# Where the straight line is good enough

Surface states of a four-band model of an inverted insulator, with a hard wall and round parameters not fitted to any material. I want to replace the exact surface energies $E_\pm$ by straight lines in the in-plane momentum $k$, $\delta M_0\pm vk$. Here $M_0=0.4$ eV, $v$ is the slope at $k=0$, and $\delta=D_1/B_1$ compares the two coefficients of squared momentum perpendicular to the surface. The colours show how much energy error that costs.

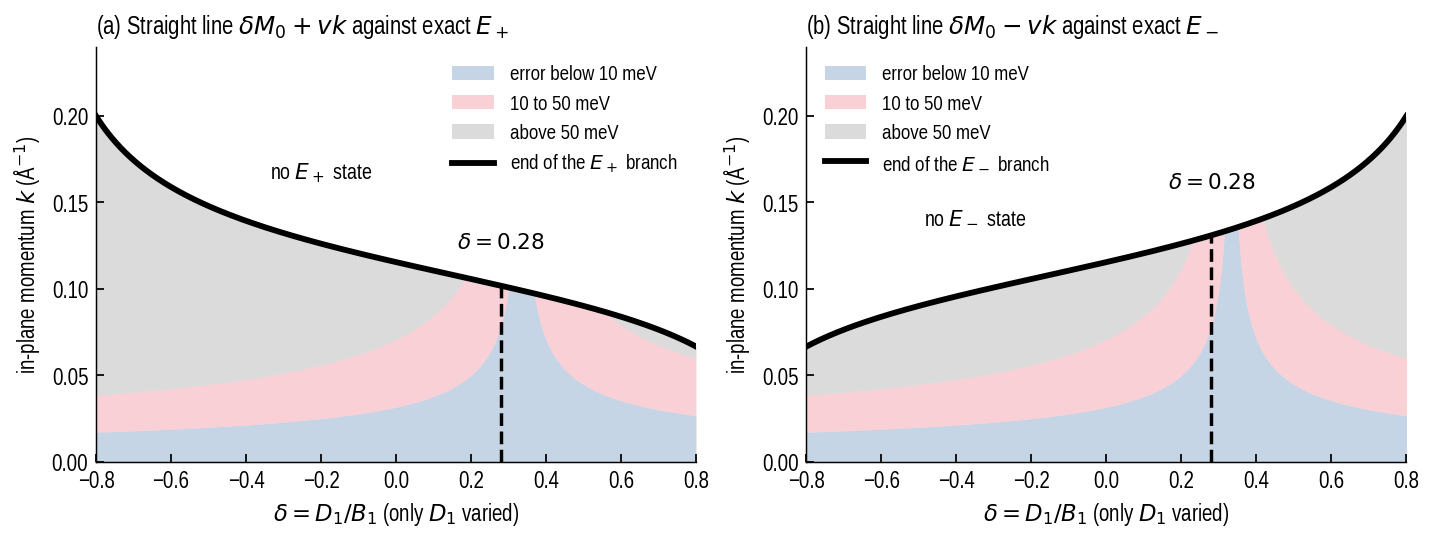

The black end curves are mirror images, but the blue column isn't mirrored: it stands at the same $\delta$ in both panels. So the error seems not to care which branch I'm on.

That would fit the one term the lines leave out, $(D_2-\delta B_2)k^2$, which is the same for both branches. $D_2$ and $B_2$ are the in-plane partners of $D_1$ and $B_1$.

Quick test at the left edge. If the error grows as $k^2$, going from 10 to 50 meV should stretch $k$ by $\sqrt5\approx2.24$. I read the top of blue at 0.017 and the top of pink at 0.038 Å⁻¹. Ratio 2.2. Good.

The column should then stand where $D_2=\delta B_2$. With $D_2=10$ and $B_2=30$ eV Å², it does.

Now the dashed line, $\delta=0.28$. The coefficient is $10-0.28\times30=1.6$ eV Å², so the error reaches 10 meV at

$$k=\sqrt{0.010/1.6}\approx0.079\ \text{Å}^{-1}.$$

The dashed line leaves the blue at that height in both panels and ends in pink, so the error stays below 50 meV. How far below? At the end momenta, 0.102 and 0.131 Å⁻¹, $1.6k^2$ gives about 17 meV for $E_+$ and 27 meV for $E_-$. The lower branch does worse only because it lasts longer.

**To keep:** at $\delta=0.28$, use the straight lines up to 0.079 Å⁻¹ for 10 meV, or along both whole branches if 50 meV will do. This is error against the model, itself a small-momentum one; a crystal's higher powers of $k$ would come on top.